Maximum fillable aspect ratio of a derivatised trench

1. Premises and conventions

A trench of width w and depth h has vertical sidewalls and a flat floor. It is long in the third direction, so all amounts are counted per unit trench length. Before plating, its whole surface receives an accelerating adsorbate. "Derivatised" means that this preload is the sole supply: the electrolyte delivers no more.

Coverage θ is the adsorbate density divided by its saturation density, so 0 ≤ θ ≤ 1. The initial coverage is q everywhere, with 0 < q < 1.

(P1) Metal grows along the local surface normal at speed V(θ) = v0 + v1 θ, with v0 > 0 and v1 ≥ 0. Both constants are the same at every depth.
(P2) The adsorbate stays on the moving surface. Below saturation none is buried, desorbed or consumed.
(P3) The walls stay flat and vertical from the floor up to the plane of the original opening. No adsorbate crosses that plane.
(P4) The floor stays flat, and its coverage is uniform at each instant. Adsorbate arriving at the two lower corners is spread over the whole floor at once.
(P5) Once the floor reaches θ = 1 it stays there. Excess adsorbate is rejected and plays no further part.

Fill criterion: the trench is filled if the floor reaches the plane of the original opening no later than the walls meet.

Symbols:
W(t) = remaining floor width, with W(0) = w
y(t) = height of the floor above its starting level, with y(0) = 0
s = v0 + v1 q
x = v1 q/s, hence v0/s = 1 − x and 0 ≤ x < 1
u = W/w, which falls from 1 to 0

2. Motion of the walls

A flat wall moving along its normal neither stretches nor shrinks. By P2 its coverage therefore stays at q, and its speed stays at s. Two walls approach each other, so

dW/dt = −2s, W = w − 2st. (1)

The walls meet at t = w/(2s).

3. Adsorbate balance on the floor

At floor height y, each wall still has the exposed length h − y. Below saturation the total adsorbate, in units of the saturation density, is conserved:

θW + 2q(h − y) = qw + 2qh. (2)

Differentiate, using dy/dt = V(θ):

d(θW)/dt = 2qV(θ). (3)

The right side is the adsorbate collected from the two wall strips that the rising floor covers.

Expand the left side with (1):

W dθ/dt − 2sθ = 2q(v0 + v1 θ).

Move 2sθ to the right and divide the right side by 2s. The terms in θ have the coefficient 1 + v1 q/s = 1 + x, and the constant term is q v0/s = (1 − x)q. Thus

W dθ/dt = 2s[(1 + x)θ + (1 − x)q]. (4)

Two effects add up here: the floor narrows, which concentrates what it carries, and it collects adsorbate from the walls.

4. Coverage as a function of width

From (1), du/dt = −2s/w. Since W = wu, equation (4) becomes

−u dθ/du = (1 + x)θ + (1 − x)q. (5)

Set z = (1 + x)θ + (1 − x)q. Then dz/du = (1 + x) dθ/du, and (5) gives

dz/du = −(1 + x)z/u.

At u = 1 the coverage is q, so z = (1 + x)q + (1 − x)q = 2q. Integration gives z = 2q u^(−(1+x)), or

θ(u) = q[2u^(−(1+x)) − (1 − x)]/(1 + x). (6)

This rises steadily as u falls, and it would grow without bound as u → 0. The floor therefore saturates at some width greater than zero, before the walls meet. Call the value of u at that moment U. Setting θ = 1 in z gives

1 + x + (1 − x)q = 2q U^(−(1+x)),

U = (2q/(1 + x + (1 − x)q))^(1/(1+x)). (7)

Because q < 1, the denominator exceeds 2q: the difference is (1 + x)(1 − q) > 0. Hence 0 < U < 1.

5. Height gained before saturation

No further integration is needed. Equation (2) gives

y = (θW − qw)/(2q). (8)

At saturation θ = 1 and W = Uw. The height gained is

y₁/w = (U/q − 1)/2. (9)

6. Height gained after saturation

By P5 the floor now rises at the constant speed v0 + v1. The walls are Uw apart and still close at 2s, so the time left is Uw/(2s). The height gained is

y₂/w = U(v0 + v1)/(2s). (10)

The floor does remain saturated. At θ = 1, collection from the walls supplies 2q(v0 + v1) per unit time, and narrowing sets free a further 2s. Both are positive, so there is an excess to reject until the walls meet.

7. Result

The floor height rises continuously and reaches y₁ + y₂ when the walls meet. A trench with h ≤ y₁ + y₂ meets the fill criterion. In a deeper trench the walls meet first, leaving a seam between y₁ + y₂ and h. Therefore

(h/w)max = [U/q − 1 + U(v0 + v1)/s]/2, (11)

with U from (7).

The speeds enter through their ratio r = v1/v0 alone, because

s/v0 = 1 + rq,
x = rq/(1 + rq),
(v0 + v1)/s = (1 + r)/(1 + rq),
U = [2q(1 + rq)/(1 + q + 2rq)]^((1 + rq)/(1 + 2rq)). (12)

Multiplying both speeds by a common factor changes the filling time and leaves the limiting aspect ratio unchanged.

8. Adsorbate account

Equation (11) can be checked by counting adsorbate. After saturation the rejection rate is 2q(v0 + v1) + 2s, and it lasts for the time Uw/(2s). The rejected total is

Uw[1 + q(v0 + v1)/s].

For a trench of exactly the limiting depth, the initial load is qw + 2qh. Inserting (11),

qw + 2qh = qw + w[U − q + qU(v0 + v1)/s] = Uw[1 + q(v0 + v1)/s].

The two agree. At the instant of closure no floor or wall area is left below the opening plane, and the entire load has been rejected.

9. Bounds and limits

Write the floor speed as V = s + v1(θ − q). With dt = −w du/(2s), the height at closure is

(h/w)max = 1/2 + (v1/(2s)) ∫₀¹ (θ − q) du, (13)

where θ follows (6) for u > U and equals 1 for u ≤ U.

Lower bound. For v1 > 0 the integrand is positive for every u < 1, so (h/w)max > 1/2.

Upper bound. The integrand is at most 1 − q, and it is smaller than that while U < u < 1. For v1 > 0 this gives

(h/w)max < 1/2 + v1(1 − q)/(2s) = (v0 + v1)/(2s). (14)

The bound corresponds to a floor that is saturated from the start.

No acceleration, v1 = 0. Then x = 0, s = v0 and U = 2q/(1 + q). Equation (11) gives

[2/(1 + q) − 1 + 2q/(1 + q)]/2 = 1/2.

All surfaces grow at the same speed. The floor rises by w/2 while each wall advances by w/2.

Full preload, q → 1. Then U → 1 and s → v0 + v1, so (h/w)max → 1/2. The walls are as fast as the floor.

Vanishing preload, q → 0 at fixed r. Here x → 0. By (7), U/q contains the factor q^(−x/(1+x)), whose exponent is −rq/(1 + 2rq). Since q ln q → 0, this factor tends to 1, and the remaining factor tends to 2. So U/q → 2, U → 0 and (h/w)max → 1/2. The floor saturates too late to gain height.

Consequence. For fixed r > 0, (h/w)max is continuous in q, tends to 1/2 at both ends of 0 < q < 1, and exceeds 1/2 in between. It therefore has a maximum at an intermediate preload. Too little adsorbate delays the acceleration of the floor; too much accelerates the walls as well.

The maximum becomes higher and moves to smaller preload as r increases, as the plot of (h/w)max from (11) against q shows for the assumed speed ratios r = 2, 4 and 8. The horizontal line marks the value 1/2 for growth without acceleration, which every curve approaches at both ends.

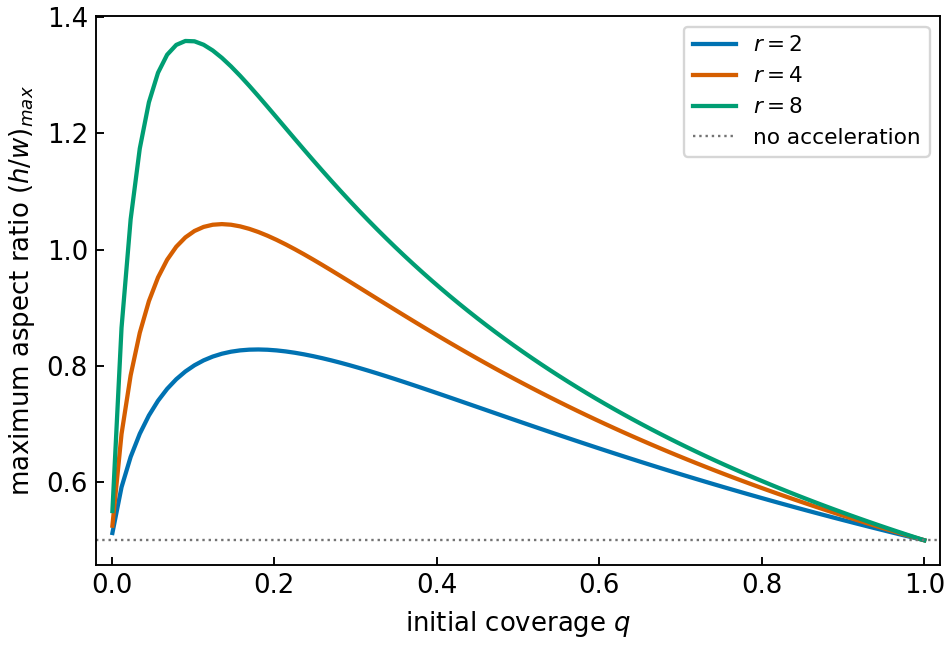

10. Numerical illustration

Take a model silver seed modified with a selenium-bearing accelerator. The preload is q = 0.1, and the speed ratio is assumed to be r = v1/v0 = 8. The trench is 100 nm wide. The results belong to this model.

Wall speed: s/v0 = 1 + rq = 1.80.
Wall parameter: x = rq/s, with s in units of v0, = 0.444.
Width fraction at saturation, from (7): U = 0.248.
Height gained before saturation, from (9): y₁/w = 0.739.
Height gained after saturation, from (10): y₂/w = 0.620.

Stage | W/w | floor coverage θ | y/w
start | 1 | 0.1 | 0
saturation | 0.248 | 1 | 0.739
walls meet | 0 | 1 | 1.36

The maximum fillable aspect ratio is

(h/w)max = 1.36.

It lies between the value 1/2 for growth without acceleration and the upper bound (14), which is 2.50 here. For the chosen width, the greatest fillable depth is 136 nm.